# Stinespring dilation and the complementary channel

## Premises and statement

Let $A$ and $B$ be complex Hilbert spaces of finite dimensions $d_A$ and $d_B$, the input and output spaces. Let $\Phi$ be a linear map from operators on $A$ to operators on $B$ with two properties.

1. **Trace preservation.** $\operatorname{Tr}\Phi(X)=\operatorname{Tr}X$ for every operator $X$ on $A$.
2. **Complete positivity.** For every auxiliary space $R$, the map $\Phi\otimes\mathrm{id}_R$ takes positive operators on $A\otimes R$ to positive operators on $B\otimes R$.

Such a map is called a *channel*. Throughout, auxiliary spaces are finite-dimensional, bases are orthonormal, and "positive" means positive semidefinite. We fix bases $\{|i\rangle\}$ of $A$ and $\{|\mu\rangle\}$ of $B$, and transposes refer to the fixed bases. A state is a positive operator of unit trace. Its entropy, in bits, is $S(\rho)=-\operatorname{Tr}\rho\log_2\rho$, with $0\log_2 0=0$.

A *dilation* of $\Phi$ consists of a space $E$, the environment, and a linear map $V:A\to B\otimes E$ such that

$$
V^\dagger V=1_A,\qquad \Phi(X)=\operatorname{Tr}_E\big[VXV^\dagger\big]\quad\text{for all }X. \tag{1}
$$

The first condition says that $V$ is an isometry. A *Kraus family* of $\Phi$ is a list of operators $K_k:A\to B$, $k=1,\dots,n$, such that

$$
\Phi(X)=\sum_{k=1}^{n}K_kXK_k^\dagger\quad\text{for all }X. \tag{2}
$$

From the two premises we shall prove the following.

- **Existence.** Every channel has a dilation, of the form $V=\sum_kK_k\otimes|k\rangle$.
- **Minimal dimension.** The smallest possible $\dim E$ is the rank $r$ of the Choi operator of $\Phi$, defined below.
- **Uniqueness.** Every dilation follows from a minimal one by an isometry acting on the environment. Two minimal dilations differ by a unitary.
- **Environment state.** An input $\rho$ leaves the environment in the state with elements $W_{kl}=\operatorname{Tr}(K_k\rho K_l^\dagger)$.
- **Entropy exchange.** $S(W)$ is the same for all dilations and equals the joint entropy of the output and a reference system that purified the input.

## The Choi operator

Let $R$ be a copy of $A$, and define the unnormalised vector $|\Omega\rangle=\sum_i|i\rangle|i\rangle$ in $A\otimes R$. To an operator $K:A\to B$ assign the vector

$$
|K\rangle\!\rangle=(K\otimes1_R)|\Omega\rangle=\sum_{\mu,i}K_{\mu i}\,|\mu\rangle|i\rangle,\qquad \langle\!\langle K|L\rangle\!\rangle=\operatorname{Tr}(K^\dagger L). \tag{3}
$$

The components of $|K\rangle\!\rangle$ are the matrix elements of $K$. The assignment is therefore a linear bijection between operators $A\to B$ and vectors of $B\otimes R$, and the inner product in (3) follows by summing $K_{\mu i}^*L_{\mu i}$ over both indexes.

The *Choi operator* of $\Phi$ is

$$
J=(\Phi\otimes\mathrm{id}_R)\big(|\Omega\rangle\langle\Omega|\big)=\sum_{i,j}\Phi\big(|i\rangle\langle j|\big)\otimes|i\rangle\langle j|, \tag{4}
$$

and its rank $r$ is the *Choi rank*. Since $J$ acts on $B\otimes R$, we have $r\le d_Ad_B$. Trace preservation gives $\operatorname{Tr}J=\sum_{i,j}\delta_{ij}\delta_{ij}=d_A$, so $r\ge1$.

The map can be recovered from $J$. Using $\operatorname{Tr}(|i\rangle\langle j|X^T)=X_{ij}$ and the linearity of $\Phi$,

$$
\operatorname{Tr}_R\big[J\,(1_B\otimes X^T)\big]=\sum_{i,j}X_{ij}\,\Phi\big(|i\rangle\langle j|\big)=\Phi(X). \tag{5}
$$

Two linear maps with the same Choi operator are thus equal. By (3) and (4), the map $X\mapsto KXK^\dagger$ has the Choi operator $|K\rangle\!\rangle\langle\!\langle K|$. Adding such terms gives the equivalence

$$
\Phi(X)=\sum_kK_kXK_k^\dagger\ \text{ for all }X\quad\Longleftrightarrow\quad J=\sum_k|K_k\rangle\!\rangle\langle\!\langle K_k|. \tag{6}
$$

Finding a Kraus family is therefore the same problem as writing $J$ as a sum of outer products of vectors with themselves.

## Existence of a dilation

### A canonical Kraus family

The operator $|\Omega\rangle\langle\Omega|$ is positive, so complete positivity makes $J$ positive. By the spectral theorem, $J=\sum_{a=1}^r\lambda_a|v_a\rangle\langle v_a|$ with $\lambda_a>0$ and orthonormal vectors $|v_a\rangle$. The bijection (3) defines operators $M_a$ through $|M_a\rangle\!\rangle=\sqrt{\lambda_a}\,|v_a\rangle$. They satisfy

$$
J=\sum_{a=1}^r|M_a\rangle\!\rangle\langle\!\langle M_a|,\qquad\operatorname{Tr}(M_a^\dagger M_b)=\lambda_a\delta_{ab}. \tag{7}
$$

By (6) the $M_a$ form a Kraus family with $r$ members. We call a Kraus family of nonzero, mutually orthogonal operators *canonical*.

Now let $\{K_k\}$ be any Kraus family of $\Phi$. Trace preservation and the cyclic property of the trace give $\operatorname{Tr}\big[(\sum_kK_k^\dagger K_k)X\big]=\operatorname{Tr}X$ for all $X$. The choice $X=|j\rangle\langle i|$ picks out the $(i,j)$ element of the sum and sets it equal to $\delta_{ij}$. Hence

$$
\sum_kK_k^\dagger K_k=1_A. \tag{8}
$$

### The isometry

Take a space $E$ with one basis vector $|k\rangle$ for each member of the family, and define

$$
V=\sum_{k=1}^nK_k\otimes|k\rangle,\qquad\text{that is,}\qquad V|\psi\rangle=\sum_{k=1}^n\big(K_k|\psi\rangle\big)\otimes|k\rangle. \tag{9}
$$

Orthonormality of the basis and (8) give

$$
V^\dagger V=\sum_{k,l}K_l^\dagger K_k\,\langle l|k\rangle=\sum_kK_k^\dagger K_k=1_A,
$$

so $V$ is an isometry. For any $X$,

$$
VXV^\dagger=\sum_{k,l}K_kXK_l^\dagger\otimes|k\rangle\langle l|. \tag{10}
$$

The partial trace over $E$ replaces $|k\rangle\langle l|$ by $\delta_{kl}$ and leaves the sum (2). Both conditions in (1) hold, which proves existence. The canonical family gives a dilation with an environment $E_0$ of dimension $r$, which we denote by

$$
V_0=\sum_{a=1}^rM_a\otimes|a\rangle.
$$

### The converse

Let $V:A\to B\otimes E$ be any isometry, and choose a basis $\{|k\rangle\}$ of $E$. Define

$$
K_k=\big(1_B\otimes\langle k|\big)V. \tag{11}
$$

Inserting $1_E=\sum_k|k\rangle\langle k|$ to the left of $V$ returns the form (9), and (10) then shows that $X\mapsto\operatorname{Tr}_E[VXV^\dagger]$ has the form (2). This map preserves the trace because $V^\dagger V=1_A$. It is completely positive because, for a positive $Y$ on $A$ and any auxiliary space, each term $(K_k\otimes1)Y(K_k\otimes1)^\dagger$ is positive.

The channels are therefore the same set of maps as those of the form (1). Moreover, (9) and (11) put Kraus families with $n$ members in one-to-one correspondence with dilations into an $n$-dimensional environment with a chosen basis.

### Unitary form

Suppose that $B=A$, and fix a unit vector $|\chi\rangle$ in $E$. The assignment $|\psi\rangle|\chi\rangle\mapsto V|\psi\rangle$ preserves inner products, so it maps one $d_A$-dimensional subspace of $A\otimes E$ isometrically onto another. The orthogonal complements of these subspaces both have dimension $d_A(n-1)$. Mapping a basis of the first complement onto a basis of the second extends the assignment to a unitary $\mathcal U$, and

$$
\Phi(\rho)=\operatorname{Tr}_E\big[\,\mathcal U\,(\rho\otimes|\chi\rangle\langle\chi|)\,\mathcal U^\dagger\big].
$$

A channel from a system to itself can thus be realised by unitary evolution with an environment that starts in a pure state, uncorrelated with the system.

## The minimal environment

Take any dilation with $\dim E=n$ and form its Kraus family by (11). According to (6), every vector $|x\rangle$ of $B\otimes R$ satisfies

$$
\langle x|J|x\rangle=\sum_{k=1}^n\big|\langle\!\langle K_k|x\rangle\big|^2.
$$

For a positive operator, $\langle x|J|x\rangle=0$ is equivalent to $J|x\rangle=0$. The kernel of $J$ consequently consists of the vectors orthogonal to all the $|K_k\rangle\!\rangle$. The range of a Hermitian operator is the orthogonal complement of its kernel, so

$$
\operatorname{span}\big\{|K_k\rangle\!\rangle\big\}=\operatorname{ran}J,\qquad r=\dim\operatorname{span}\{K_k\}\le n. \tag{12}
$$

No dilation has an environment of dimension below $r$, and $V_0$ attains this bound. Hence

$$
\min\dim E=\operatorname{rank}J.
$$

A dilation with $\dim E=r$ is called *minimal*. By (12), minimality is equivalent to linear independence of the Kraus operators. The Choi rank can also be read from any Kraus family as the number of its linearly independent members.

## Uniqueness

Equation (12) applies to every Kraus family of $\Phi$, so all of them span the same space of operators. The $M_a$ are an orthogonal basis of that space. Each $K_k$ therefore has a unique expansion, whose coefficients follow from (7):

$$
K_k=\sum_{a=1}^rU_{ka}M_a,\qquad U_{ka}=\frac{\operatorname{Tr}(M_a^\dagger K_k)}{\lambda_a}. \tag{13}
$$

Insert this expansion into (6) and compare with (7):

$$
\sum_{a,b}\Big(\sum_kU_{ka}U_{kb}^*\Big)|M_a\rangle\!\rangle\langle\!\langle M_b|=J=\sum_a|M_a\rangle\!\rangle\langle\!\langle M_a|.
$$

Take the matrix element of both sides between $\langle\!\langle M_a|$ and $|M_b\rangle\!\rangle$, and divide by $\lambda_a\lambda_b>0$. The result is $\sum_kU_{ka}U_{kb}^*=\delta_{ab}$. The operator $U=\sum_{k,a}U_{ka}|k\rangle\langle a|$ from $E_0$ to $E$ thus obeys $U^\dagger U=1_{E_0}$. Substituting (13) in (9) gives

$$
V=\sum_aM_a\otimes\sum_kU_{ka}|k\rangle=\sum_aM_a\otimes U|a\rangle=(1_B\otimes U)\,V_0. \tag{14}
$$

Every dilation is therefore $V_0$ followed by an isometry on the environment. Conversely, any isometry $U$ inserted in (14) gives a dilation of $\Phi$, because $\operatorname{Tr}(U|a\rangle\langle b|U^\dagger)=\delta_{ab}$ leaves the partial trace unchanged.

To compare two arbitrary dilations, write $V=(1_B\otimes U)V_0$ and $V'=(1_B\otimes U')V_0$, with environments $E$ and $E'$. The first relation gives $V_0=(1_B\otimes U^\dagger)V$, so

$$
V'=(1_B\otimes T)\,V,\qquad T=U'U^\dagger,\qquad T^\dagger T=UU^\dagger. \tag{15}
$$

Here $UU^\dagger$ is the projector onto the $r$-dimensional subspace $UE_0$ of $E$. Thus $T$ is a partial isometry: it preserves inner products on that subspace and vanishes on its complement. If $V$ is minimal, $U$ is a square isometry, hence unitary, and $T$ is an isometry on all of $E$. If both dilations are minimal, $T$ is unitary.

## The complementary channel

The joint state $V\rho V^\dagger$ has two marginals. Tracing out $E$ gives $\Phi(\rho)$. Tracing out $B$ defines the *complementary channel* $\Phi^c$, and (10) gives its form:

$$
\Phi^c(X)=\operatorname{Tr}_B\big[VXV^\dagger\big]=\sum_{k,l}\operatorname{Tr}\big(K_kXK_l^\dagger\big)\,|k\rangle\langle l|. \tag{16}
$$

The converse proved above, with the roles of $B$ and $E$ exchanged, shows that $\Phi^c$ is a channel from $A$ to $E$. The same $V$ dilates it, with $B$ as the environment, so $\Phi$ is in turn a complement of $\Phi^c$.

For an input state $\rho$, the state of the environment is $W=\Phi^c(\rho)$, with elements

$$
W_{kl}=\langle k|W|l\rangle=\operatorname{Tr}\big(K_k\rho K_l^\dagger\big)=\operatorname{Tr}\big(K_l^\dagger K_k\,\rho\big). \tag{17}
$$

By the Born rule, $W_{kk}$ is the probability of outcome $k$ when $E$ is measured in the basis $\{|k\rangle\}$. By (10), an outcome with $W_{kk}>0$ leaves $B$ in the state $K_k\rho K_k^\dagger/W_{kk}$. The average of these states over the outcomes is $\Phi(\rho)$, whichever basis is measured.

The matrix $W$ depends on the dilation. Let $W_0$ be the matrix (17) of the canonical family. Inserting (13) gives $W_{kl}=\sum_{a,b}U_{ka}(W_0)_{ab}U_{lb}^*$, or

$$
W=UW_0U^\dagger. \tag{18}
$$

The isometry $U$ carries an orthonormal eigenbasis of $W_0$ into orthonormal eigenvectors of $W$ with the same eigenvalues, and $W$ vanishes on the remaining $n-r$ dimensions. The complementary channel is thus fixed up to an isometry on its output, and the nonzero eigenvalues of $W$ are fixed by $\Phi$ and $\rho$.

## Entropy exchange

Let $|\psi\rangle$ be a purification of $\rho$, that is, a unit vector in $A\otimes R'$ with $\operatorname{Tr}_{R'}|\psi\rangle\langle\psi|=\rho$. One exists, since $|\rho^{1/2}\rangle\!\rangle$ has this property. Let the channel act on $A$ while the reference $R'$ is left alone. The *entropy exchange* is defined as the entropy of the resulting joint state:

$$
S_{\mathrm{ex}}(\rho,\Phi)=S(\omega),\qquad\omega=(\Phi\otimes\mathrm{id}_{R'})\big(|\psi\rangle\langle\psi|\big). \tag{19}
$$

To evaluate it, introduce the vectors $|\varphi_k\rangle=(K_k\otimes1_{R'})|\psi\rangle$ and the operator $G=\sum_k|\varphi_k\rangle\langle k|$ from $E$ to $B\otimes R'$. Equation (2) gives $\omega=\sum_k|\varphi_k\rangle\langle\varphi_k|$. The overlaps of the vectors are

$$
\langle\varphi_l|\varphi_k\rangle=\langle\psi|\big(K_l^\dagger K_k\otimes1_{R'}\big)|\psi\rangle=\operatorname{Tr}\big(K_l^\dagger K_k\,\rho\big)=W_{kl}.
$$

The left side is the $(l,k)$ element of $G^\dagger G$. Hence

$$
\omega=GG^\dagger,\qquad W^T=G^\dagger G. \tag{20}
$$

If $G^\dagger G|x\rangle=w|x\rangle$ with $w>0$, then $GG^\dagger\,G|x\rangle=w\,G|x\rangle$. So $G$ maps the eigenspace of $G^\dagger G$ for $w$ into that of $GG^\dagger$, and $G^\dagger/w$ is the inverse map between these eigenspaces. The two operators therefore have the same nonzero eigenvalues, with the same multiplicities. Transposition does not change eigenvalues, and zero eigenvalues contribute nothing to the entropy. It follows that

$$
\boxed{\,S_{\mathrm{ex}}(\rho,\Phi)=S(W)=-\operatorname{Tr}W\log_2W\,} \tag{21}
$$

The matrix $W$ contains no reference to the purification, and $\omega$ contains no reference to the dilation. Their common entropy is therefore independent of both choices. In the unitary form the environment starts in a pure state, so $S_{\mathrm{ex}}$ is the entropy that it gains.

Four consequences follow.

**Upper bound.** By (18), $W$ has at most $r$ nonzero eigenvalues. The entropy of a distribution over $r$ outcomes is at most $\log_2r$, so $0\le S_{\mathrm{ex}}\le\log_2r$.

**Pure input.** A pure $\rho$ is its own purification, with a one-dimensional $R'$. Then $\omega=\Phi(\rho)$, so the output and the environment have the same nonzero eigenvalues and $S_{\mathrm{ex}}=S(\Phi(\rho))$.

**Maximally mixed input.** For $\rho=1_A/d_A$, equations (7) and (17) give $(W_0)_{ab}=\lambda_a\delta_{ab}/d_A$. Hence $S_{\mathrm{ex}}=S(J/d_A)$.

**Change of the system's entropy.** One marginal of $\omega$ is $\Phi(\rho)$. By (8) the other is the initial state of $R'$, whose entropy is $S(\rho)$ by the Schmidt decomposition of $|\psi\rangle$. The Araki–Lieb inequality and subadditivity, which hold for any bipartite state in finite dimensions, then give

$$
\big|S(\Phi(\rho))-S(\rho)\big|\le S_{\mathrm{ex}}\le S(\Phi(\rho))+S(\rho). \tag{22}
$$

## Illustration: branching decay in a model of ⁴⁰Ca⁺

### The channel

Consider a model ion with three states $|g\rangle$, $|m\rangle$ and $|e\rangle$, which stand for the levels $S_{1/2}$, $D_{3/2}$ and $P_{1/2}$ of ⁴⁰Ca⁺. The model represents each level by a single state. The state $|e\rangle$ decays at a total rate $\Gamma$, to $|g\rangle$ with branching fraction $f$ and to $|m\rangle$ with fraction $1-f$, where $0<f<1$. The two lower states are taken to be stable. Both $\Gamma$ and $f$ are assumed parameters, and the results below are those of the model.

As the dynamical premise we take the Lindblad equation in the interaction picture,

$$
\dot\rho=\sum_{j=1}^2\Big(C_j\rho C_j^\dagger-\tfrac12C_j^\dagger C_j\rho-\tfrac12\rho\,C_j^\dagger C_j\Big),
$$

with $C_1=\sqrt{f\Gamma}\,|g\rangle\langle e|$ and $C_2=\sqrt{(1-f)\Gamma}\,|m\rangle\langle e|$. Since $\sum_jC_j^\dagger C_j=\Gamma|e\rangle\langle e|$, the populations obey

$$
\dot\rho_{ee}=-\Gamma\rho_{ee},\qquad\dot\rho_{gg}=f\Gamma\rho_{ee},\qquad\dot\rho_{mm}=(1-f)\Gamma\rho_{ee}.
$$

The coherences $\rho_{ge}$ and $\rho_{me}$ decay at the rate $\Gamma/2$, and $\rho_{gm}$ is constant. Write $\eta=\exp(-\Gamma t)$ for the survival probability and $p=1-\eta$ for the decay probability. Integration from $0$ to $t$ gives, in the order $(g,m,e)$ and with $\rho$ now denoting the initial state,

$$
\Phi(\rho)=\begin{pmatrix}\rho_{gg}+fp\,\rho_{ee}&\rho_{gm}&\sqrt\eta\,\rho_{ge}\\ \rho_{mg}&\rho_{mm}+(1-f)p\,\rho_{ee}&\sqrt\eta\,\rho_{me}\\ \sqrt\eta\,\rho_{eg}&\sqrt\eta\,\rho_{em}&\eta\,\rho_{ee}\end{pmatrix}. \tag{23}
$$

This has the form (2) with three operators, labelled $k=0,1,2$:

$$
\begin{aligned}K_0&=|g\rangle\langle g|+|m\rangle\langle m|+\sqrt\eta\,|e\rangle\langle e|,\\ K_1&=\sqrt{fp}\,|g\rangle\langle e|,\qquad K_2=\sqrt{(1-f)p}\,|m\rangle\langle e|.\end{aligned} \tag{24}
$$

Indeed, $K_0\rho K_0^\dagger$ multiplies the row and the column of $e$ by $\sqrt\eta$, and the other two terms add the transferred populations.

The three operators have their nonzero entries in different places, so they are mutually orthogonal. For $t>0$ none of them vanishes, and the family is canonical. By (6), their squared norms are the nonzero eigenvalues of $J$:

$$
\lambda_0=2+\eta,\qquad\lambda_1=fp,\qquad\lambda_2=(1-f)p. \tag{25}
$$

The Choi rank is $r=3$, so the minimal environment has three dimensions. The isometry (9) acts as $V|g\rangle=|g\rangle|0\rangle$, $V|m\rangle=|m\rangle|0\rangle$ and

$$
V|e\rangle=\sqrt\eta\,|e\rangle|0\rangle+\sqrt{fp}\,|g\rangle|1\rangle+\sqrt{(1-f)p}\,|m\rangle|2\rangle.
$$

The state $|0\rangle$ records that no decay has occurred, while $|1\rangle$ and $|2\rangle$ record a decay on the $S_{1/2}$ and the $D_{3/2}$ branch.

A larger environment results if a decay on the first branch is registered with probability $\epsilon$ and missed otherwise, so that $K_1$ is replaced by the pair $\sqrt\epsilon\,K_1$ and $\sqrt{1-\epsilon}\,K_1$. This is (14) with $U|1\rangle=\sqrt\epsilon\,|1'\rangle+\sqrt{1-\epsilon}\,|1''\rangle$ and with $|0\rangle$ and $|2\rangle$ unchanged. By (18), it adds a zero eigenvalue to $W$ and leaves the entropy exchange the same.

### The state of the environment

The products needed in (17) are $K_0^\dagger K_0=1_A-p|e\rangle\langle e|$, $K_1^\dagger K_1=fp|e\rangle\langle e|$ and $K_2^\dagger K_2=(1-f)p|e\rangle\langle e|$ on the diagonal. Off the diagonal they are $K_1^\dagger K_0=\sqrt{fp}\,|e\rangle\langle g|$, $K_2^\dagger K_0=\sqrt{(1-f)p}\,|e\rangle\langle m|$ and $K_2^\dagger K_1=0$. Therefore

$$
W=\begin{pmatrix}1-p\rho_{ee}&\sqrt{fp}\,\rho_{ge}&\sqrt{(1-f)p}\,\rho_{me}\\ \sqrt{fp}\,\rho_{eg}&fp\,\rho_{ee}&0\\ \sqrt{(1-f)p}\,\rho_{em}&0&(1-f)p\,\rho_{ee}\end{pmatrix}. \tag{26}
$$

The element $W_{12}$ vanishes because the two branches end in orthogonal states of the ion. The coherence $\rho_{gm}$, which (23) preserves, does not enter $W$.

Take an input with equal populations in $|g\rangle$ and $|e\rangle$ and a real degree of coherence $c$, with $0\le c\le1$:

$$
\rho=\tfrac12\big(|g\rangle\langle g|+|e\rangle\langle e|\big)+\tfrac c2\big(|g\rangle\langle e|+|e\rangle\langle g|\big).
$$

Its eigenvalues are $(1\pm c)/2$ and $0$, so it is pure at $c=1$. Both (23) and (26) now split into a $2\times2$ block and the single eigenvalue $w_2=(1-f)p/2$. The blocks are

$$
W:\ \frac12\begin{pmatrix}2-p&c\sqrt{fp}\\ c\sqrt{fp}&fp\end{pmatrix},\qquad\Phi(\rho):\ \frac12\begin{pmatrix}1+fp&c\sqrt\eta\\ c\sqrt\eta&\eta\end{pmatrix}.
$$

They have the same trace $s=1-w_2$, and their determinants are

$$
\Delta_E=\tfrac14fp\,(2-p-c^2),\qquad\Delta_B=\tfrac14\eta\,(1+fp-c^2). \tag{27}
$$

The block eigenvalues and the entropy of the full matrix are

$$
w_\pm=\frac s2\pm\sqrt{\frac{s^2}4-\Delta},\qquad S=-\sum_{j\in\{+,-,2\}}w_j\log_2w_j, \tag{28}
$$

with $\Delta=\Delta_E$ for $W$ and $\Delta=\Delta_B$ for $\Phi(\rho)$.

Call the square root $\delta$. At fixed $s$ we have $dS/d\delta=-\log_2(w_+/w_-)$, which is negative for $\delta>0$, so $S$ increases with $\Delta$. Since $\Delta_E$ decreases with $c$, a more coherent input has a smaller entropy exchange. Subtracting the determinants and using $2-p=1+\eta$ gives

$$
\Delta_E-\Delta_B=\tfrac14(1-c^2)(fp-\eta). \tag{29}
$$

At $c=1$ the two spectra coincide at all times, as derived above for pure inputs. For $c<1$ the environment has less entropy than the ion while $fp<\eta$, and more once $fp>\eta$. Solving $f(1-\eta)=\eta$ gives the crossing time, which is independent of $c$:

$$
t_*=\frac1\Gamma\ln\Big(1+\frac1f\Big). \tag{30}
$$

### Numbers

Take an assumed lifetime $1/\Gamma$ of 7 ns and an assumed branching fraction $f$ of 0.9, and let the decay run for 3 ns. Then $\eta$ is 0.6514 and $p$ is 0.3486. The nonzero Choi eigenvalues (25) are 2.6514, 0.3137 and 0.0349, and the other six vanish.

For a coherence $c$ of 0.5, the environment state (26) is

$$
W=\begin{pmatrix} 0.8257 & 0.1400 & 0\\ 0.1400 & 0.1569 & 0\\ 0 & 0 & 0.0174 \end{pmatrix}.
$$

The table compares this input with the incoherent and the pure one, using (27) and (28). The eigenvalues $w_\pm$ are those of $W$, whose third eigenvalue is 0.0174 in every row. Entropies are in bits.

| $c$ | $w_+$ | $w_-$ | $S(\rho)$ | $S(\Phi(\rho))$ | $S_{\mathrm{ex}}=S(W)$ |
|---|---|---|---|---|---|
| 0 | 0.8257 | 0.1569 | 1 | 1.027 | 0.749 |
| 0.5 | 0.8538 | 0.1287 | 0.811 | 0.899 | 0.677 |
| 1 | 0.9275 | 0.0551 | 0 | 0.433 | 0.433 |

Each entropy exchange lies below the bound $\log_23$, which is 1.585 bits. In the last row the input is pure, and the ion and the environment have equal entropies. In the middle row the ion's entropy rises by 0.087 bits while the environment gains the larger amount of 0.677 bits, in agreement with (22). For both mixed inputs the environment still has less entropy than the ion at 3 ns. By (30), it overtakes the model ion at a time $t_*$ of 5.23 ns.

The change of sign in (29) appears as a crossing when $S_{\mathrm{ex}}$ and $S(\Phi(\rho))$ are plotted against time, here for the three inputs of the table, with $1/\Gamma$ fixed at 7 ns and $f$ at 0.9. For both mixed inputs the entropy of the environment starts below that of the ion and passes it at the same time $t_*$. For the pure input the two entropies follow a single curve, which rises to a maximum and then falls.

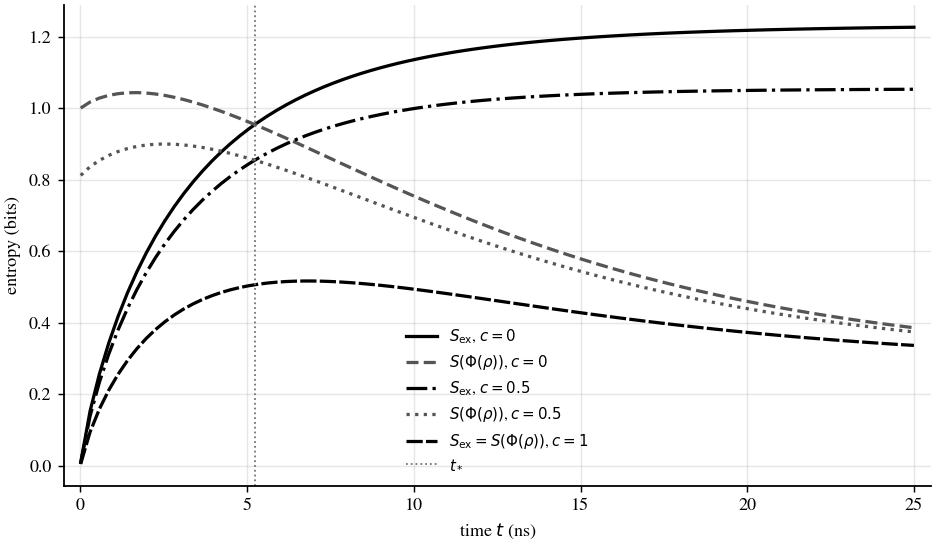

